# The tilted cosine potential: a continued fraction for the mean velocity

## Model and conventions

A voltage source $V_{\mathrm b}$ drives a small superconducting tunnel junction through a series resistor $R$ at temperature $\Theta$. The model junction has no capacitance, and its state is a phase $\varphi$. By the Josephson relations it carries the current $I_{\mathrm c}\sin\varphi$ at the voltage $(\hbar/2e)\,d\varphi/dt'$, where $I_{\mathrm c}$ is the critical current, $e$ the elementary charge and $t'$ the time. The resistor adds a classical Gaussian noise voltage $V_{\mathrm n}$ with zero mean and correlation $2Rk_B\Theta\,\delta(t'_1-t'_2)$. These premises define the Ivanchenko–Zilberman regime as treated here.

Kirchhoff's voltage law reads

$$V_{\mathrm b}+V_{\mathrm n}=RI_{\mathrm c}\sin\varphi+\frac{\hbar}{2e}\frac{d\varphi}{dt'} .$$

Divide by $RI_{\mathrm c}$ and introduce a dimensionless time, force and noise strength:

$$t=\frac{2eRI_{\mathrm c}}{\hbar}\,t',\qquad F=\frac{V_{\mathrm b}}{RI_{\mathrm c}},\qquad T=\frac{k_B\Theta}{E_J},\qquad E_J=\frac{\hbar I_{\mathrm c}}{2e}.$$

The circuit equation becomes the Langevin equation

$$\frac{d\varphi}{dt}=F-\sin\varphi+\xi(t),\qquad \langle\xi(t_1)\xi(t_2)\rangle=2T\,\delta(t_1-t_2). \tag{1}$$

It describes overdamped motion in the tilted cosine potential $U(\varphi)=-F\varphi-\cos\varphi$. We take $F$ real and constant, and $T>0$.

Count the phase modulo $2\pi$, so that its probability density $P$ is periodic and normalised over one period. The Fokker–Planck equation for (1) is a continuity equation whose flux $J$ has a drift part and a diffusion part:

$$\frac{\partial P}{\partial t}=-\frac{\partial J}{\partial\varphi},\qquad J=(F-\sin\varphi)P-T\frac{\partial P}{\partial\varphi}. \tag{2}$$

In the stationary state $J$ is a constant. Averaging (1), and integrating the flux over one period, gives two expressions for the mean velocity $v=\langle d\varphi/dt\rangle$:

$$v=F-\langle\sin\varphi\rangle=2\pi J. \tag{3}$$

The mean junction voltage is then $RI_{\mathrm c}v$, and the mean current is $I_{\mathrm{dc}}=I_{\mathrm c}(F-v)$.

Our Fourier convention is

$$P(\varphi)=\frac1{2\pi}\sum_{n=-\infty}^{\infty}c_ne^{in\varphi},\qquad c_n=\langle e^{-in\varphi}\rangle . \tag{4}$$

Normalisation gives $c_0=1$, and a real density has $c_{-n}=c_n^*$, where the star denotes complex conjugation. Define the ratios $S_n=c_n/c_{n-1}$ for $n\ge1$. Since $S_1=c_1=\langle\cos\varphi\rangle-i\langle\sin\varphi\rangle$, equation (3) becomes

$$v=F+\operatorname{Im}S_1 . \tag{5}$$

We abbreviate $z=1/T$ and $f=F/T$. The modified Bessel function of order $\nu$ has the series and recurrence

$$I_\nu(z)=\sum_{k=0}^\infty\frac{(z/2)^{2k+\nu}}{k!\,\Gamma(k+\nu+1)},\qquad I_{\nu-1}-I_{\nu+1}=\frac{2\nu}{z}I_\nu . \tag{6}$$

For positive $z$ the series shows that $I_{-if}=I_{if}^*$. At large $n$ its first term dominates $I_{n+if}(z)$, which is therefore nonzero there and tends to zero.

## The result to be derived

The first ratio is

$$S_1=\cfrac{1}{2(T+iF)+\cfrac{1}{2(2T+iF)+\cfrac{1}{2(3T+iF)+\cdots}}}=\frac{I_{1+iF/T}(1/T)}{I_{iF/T}(1/T)}, \tag{7}$$

and the linear mobility is

$$\mu=\lim_{F\to0}\frac vF=\frac1{I_0(1/T)^2}. \tag{8}$$

## Route 1: Fourier modes and a recurrence

### Step 1. Project the flux on the modes

Insert (4) into the flux in (2). Differentiation multiplies $c_n$ by $in$. Multiplication by $\sin\varphi=(e^{i\varphi}-e^{-i\varphi})/2i$ shifts the index by one in each direction. A constant flux has no component with $n\ne0$, so

$$(F-inT)\,c_n-\frac{c_{n-1}-c_{n+1}}{2i}=2\pi J\,\delta_{n0}.$$

The equation for $n=0$ reproduces (5). For $n\ge1$, multiplication by $2i$ gives

$$c_{n-1}-c_{n+1}=2(nT+iF)\,c_n . \tag{9}$$

A three-term recurrence needs two conditions. One is $c_0=1$. The other is $c_n\to0$ as $n\to\infty$, which holds for an integrable density by the Riemann–Lebesgue lemma.

### Step 2. Pass to ratios

Before dividing by a coefficient we show that none vanishes. Put $g_n=\operatorname{Re}(c_{n-1}c_n^*)$. Multiplying (9) by $c_n^*$ and taking the real part gives $g_n-g_{n+1}=2nT|c_n|^2$. Because $g_n\to0$, summing from $n$ upward yields

$$g_n=2T\sum_{m=n}^\infty m\,|c_m|^2 .$$

If this sum were zero, all coefficients from $c_n$ upward would vanish, and running (9) downward would give $c_0=0$. That contradicts $c_0=1$, so $g_n>0$. Hence no coefficient vanishes, and $\operatorname{Re}S_n=g_n/|c_{n-1}|^2>0$.

Dividing (9) by $c_n$ now gives $1/S_n-S_{n+1}=2(nT+iF)$, or

$$S_n=\frac1{2(nT+iF)+S_{n+1}}. \tag{10}$$

Repeated substitution, starting at $n=1$, generates the continued fraction in (7).

### Step 3. Show that the fraction converges

To evaluate the fraction, choose a depth $M$, set $\hat S_{M+1}=0$ and apply (10) downward to obtain $\hat S_M,\dots,\hat S_1$. Each step keeps the real part non-negative. The denominators of both $S_n$ and $\hat S_n$ therefore have real parts of at least $2nT$, so both moduli are at most $1/(2nT)$.

Subtracting the two versions of (10) gives

$$S_n-\hat S_n=-S_n\hat S_n\,(S_{n+1}-\hat S_{n+1}).$$

The starting error is $|S_{M+1}|\le1/[2(M+1)T]$, and step $n$ multiplies it by at most $1/(2nT)^2$. Thus

$$|S_1-\hat S_1|\le\frac1{(2T)^{2M+1}\,M!\,(M+1)!}. \tag{11}$$

The factorials outgrow the power, so the fraction converges to $S_1$ for every $T>0$. The bound does not depend on $F$, so one depth serves for a whole bias sweep.

### Step 4. Identify the solution

With $\nu=n+if$ we have $2\nu/z=2(nT+iF)$. By (6), the sequence $b_n=I_{n+if}(z)$ then obeys (9), and it tends to zero.

To compare it with $c_n$, form $W_n=c_nb_{n+1}-c_{n+1}b_n$. Eliminating $b_{n+1}$ and $c_{n+1}$ with (9) gives $W_n=-W_{n-1}$, so $|W_n|$ is constant. Both sequences tend to zero, so that constant is zero.

From $W_0=0$ follows $b_1=b_0c_1$, and the recurrence extends this to $b_n=b_0c_n$ for all $n\ge0$. Since $b_n$ is not identically zero, $b_0\neq0$ and

$$c_n=\frac{I_{n+if}(z)}{I_{if}(z)},\qquad n\ge0. \tag{12}$$

Setting $n=1$ completes (7).

### Step 5. Extract the mobility

We use the derivative rule and the Wronskian of the Bessel functions, with a prime for $d/dz$:

$$I_\nu'=I_{\nu+1}+\frac\nu zI_\nu,\qquad I_\nu'I_{-\nu}-I_\nu I_{-\nu}'=\frac{2\sin\pi\nu}{\pi z}.$$

The first gives $S_1=I_{if}'/I_{if}-iF$, whose last term cancels the $F$ in (5). The second, with $\sin(i\pi f)=i\sinh\pi f$, then gives

$$v=\frac{I_{if}'I_{-if}-I_{if}I_{-if}'}{2i\,|I_{if}|^2}=\frac{T\sinh\pi f}{\pi\,|I_{if}(z)|^2}. \tag{13}$$

As $F\to0$, the ratio $T\sinh(\pi f)/(\pi F)$ tends to 1 and $I_{if}$ tends to $I_0$. This proves (8).

## Route 2: direct integration over the phase

### Step 1. Use an integrating factor

This route starts again from (2) and finds the density before any Fourier coefficient. Since $F-\sin\varphi=-dU/d\varphi$, the condition of constant flux can be written

$$\frac{d}{d\varphi}\left(e^{U/T}P\right)=-\frac JT\,e^{U/T}.$$

Integrate from $\varphi$ to $\varphi+2\pi$. The density is periodic and the potential drops by $2\pi F$, so the left side gives $(e^{-2\pi f}-1)\,e^{U(\varphi)/T}P(\varphi)$. Solving for $P$, we find

$$P(\varphi)=N\int_0^{2\pi}e^{[U(\varphi+y)-U(\varphi)]/T}\,dy,\qquad J=NT\left(1-e^{-2\pi f}\right), \tag{14}$$

where the constant $N$ is fixed by normalisation. At $F=0$ the integrated equation gives $J=0$, and hence $P\propto e^{-U/T}$. Equation (14) covers this case too, because $e^{U/T}$ is then periodic and its integral over a period does not depend on $\varphi$.

### Step 2. Simplify the exponent

The potential difference is $-Fy+\cos\varphi-\cos(\varphi+y)$. Substitute $y=\pi-2\theta$ and use

$$\cos\varphi+\cos(\varphi-2\theta)=2\cos\theta\cos(\varphi-\theta).$$

The density becomes

$$P(\varphi)=2Ne^{-\pi f}\int_{-\pi/2}^{\pi/2}e^{2f\theta}\,e^{2z\cos\theta\cos(\varphi-\theta)}\,d\theta .$$

### Step 3. Integrate over the phase

For integer $n$ and real $a$, the integral representation of the Bessel function gives

$$\int_0^{2\pi}e^{-in\varphi}e^{a\cos(\varphi-\theta)}\,d\varphi=2\pi e^{-in\theta}I_n(a). \tag{15}$$

The integrand for $c_n$ is continuous on a finite rectangle, so the two integrations may be exchanged. With $a=2z\cos\theta$ we obtain

$$c_n=4\pi Ne^{-\pi f}Q_n,\qquad Q_n=\int_{-\pi/2}^{\pi/2}e^{(2f-in)\theta}I_n(2z\cos\theta)\,d\theta . \tag{16}$$

The integrand of $Q_0$ is positive, so $Q_0>0$. The condition $c_0=1$ fixes $N=e^{\pi f}/(4\pi Q_0)$, and therefore $c_n=Q_n/Q_0$. Inserting $N$ into the flux in (14) and using $v=2\pi J$ expresses the velocity through one real integral:

$$v=\frac{T\sinh\pi f}{Q_0}. \tag{17}$$

### Step 4. Evaluate the remaining integral

Neumann's product formula, valid for $\operatorname{Re}(p+q)>-1$, states that

$$I_p(z)I_q(z)=\frac1\pi\int_{-\pi/2}^{\pi/2}e^{-i(p-q)\theta}I_{p+q}(2z\cos\theta)\,d\theta .$$

Choose $p=n+if$ and $q=-if$ with $n\ge0$. Then $p+q=n$ meets the condition, and $-i(p-q)=2f-in$ is the exponent in (16). Consequently

$$Q_n=\pi\,I_{n+if}(z)\,I_{-if}(z). \tag{18}$$

In particular $Q_0=\pi|I_{if}|^2$, which shows that $I_{if}\ne0$ and turns (17) into (13). In the ratio $Q_n/Q_0$ the factor $I_{-if}$ cancels, leaving (12) and with it the Bessel form of $S_1$ in (7).

### Step 5. Recover the fraction and the mobility

The Bessel recurrence in (6), applied to the coefficients just found, gives $c_{n-1}-c_{n+1}=2(nT+iF)c_n$. A second solution is $(-1)^nK_{n+if}(z)$, where $K_\nu$ is the modified Bessel function of the second kind. Its modulus grows without bound as $n\to\infty$, while $I_{n+if}$ tends to zero. The coefficients thus form a *minimal* solution, meaning one whose ratio to an independent solution tends to zero.

Pincherle's theorem states that if a three-term recurrence has a minimal solution with $c_0\ne0$, its continued fraction converges to $c_1/c_0$. This establishes the fraction in (7).

For the mobility, normalise (14) at $F=0$. The double integral factorises, and (15) gives

$$\frac1N=\int_0^{2\pi}e^{z\cos\varphi}\,d\varphi\int_0^{2\pi}e^{-z\cos y}\,dy=4\pi^2I_0(z)^2 .$$

To first order in $F$, the flux in (14) is $2\pi NF$. Hence $v=4\pi^2NF=F/I_0(z)^2$ to that order, which is (8).

## The two routes in numbers

Take a model of a small aluminium junction with an assumed critical current of 10 nA and an assumed series resistance of 20 Ω, held at 100 mK. The results below belong to this model. Its voltage scale $RI_{\mathrm c}$ is 200 nV, and its noise strength $T$ is 0.420.

For Route 1 we apply (10) to depth $M$ = 8 and then use (5). By (11), the truncation error in $v$ is at most 1.4 × 10⁻⁹. For Route 2 we integrate $Q_0$ numerically and use (17).

| $V_{\mathrm b}$ (nV) | $F$ | $v$, Route 1 | $v$, Route 2 | $I_{\mathrm{dc}}$ (nA) |
|---|---|---|---|---|
| 50 | 0.250 | 0.038018 | 0.038018 | 2.12 |
| 100 | 0.500 | 0.136529 | 0.136529 | 3.63 |
| 200 | 1 | 0.592021 | 0.592021 | 4.08 |
| 400 | 2 | 1.751191 | 1.751191 | 2.49 |
| 800 | 4 | 3.874592 | 3.874592 | 1.25 |

The two velocity columns agree. The tabulated current rises up to the third row, where it is less than half of $I_{\mathrm c}$, and then falls.

Step 5 of each route obtains the mobility (8) as a small-bias limit, and the plot shows how the full velocity leaves that limit as $V_{\mathrm b}$ grows at fixed $T$ = 0.420. The curve is the continued fraction at depth $M$ = 8, and the five tabulated values from Route 2 lie on it. The velocity follows $v=\mu F$ at small bias, rises more steeply as the bias approaches $RI_{\mathrm c}$ = 200 nV, where $F=1$, and tends to the line $v=F$ of the resistor alone at large bias.

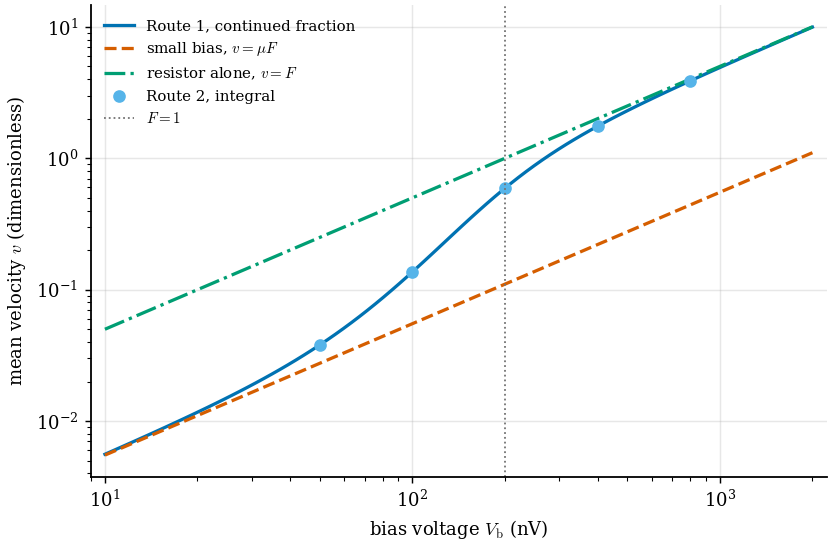

At small bias the junction voltage is $RI_{\mathrm c}\mu F$ and the current is $I_{\mathrm c}(1-\mu)F$. Their ratio is the zero-bias resistance of the junction:

$$R_0=\frac{R\mu}{1-\mu}=\frac{R}{I_0(1/T)^2-1}.$$

The series in (6) gives $I_0(1/T)>1$, so $R_0$ is positive and finite for every $T>0$. In the model, $\mu$ is 0.110 and $R_0$ is 2.48 Ω.

## What each route assumes

**Shared premises.** Both routes start from (1): zero capacitance, a sinusoidal current–phase relation, a frequency-independent resistance, constant bias, and classical Gaussian white noise with $T>0$. Both seek the stationary, normalised, periodic density. Equation (7) holds under these premises for every real $F$, while (8) is the limit $F\to0$ at fixed $T$.

**Route 1** differentiates the Fourier series term by term and imposes $c_n\to0$. Both steps are justified because the stationary density solves a first-order linear equation with smooth coefficients and is therefore smooth. The single harmonic in the force is used in the first step: a term $\sin k\varphi$ couples $c_n$ to $c_{n\pm k}$, and $k=1$ makes (9) a three-term recurrence with the scalar ratio (10). The fraction and its error bound need no special functions. The Bessel identities enter afterwards, to give the closed form and the mobility.

**Route 2** uses the fact that there is a single coordinate, so that stationarity makes the flux constant and an integrating factor solves the equation. Equation (14) needs a constant $T$ and a smooth potential that drops by $2\pi F$ per period, so it holds for any smooth periodic potential with a uniform tilt. The cosine shape enters in Step 2 and leads to the Bessel integrals. This route takes Neumann's formula and Pincherle's theorem as known, and it obtains the recurrence and the decay of the coefficients as consequences of the explicit density.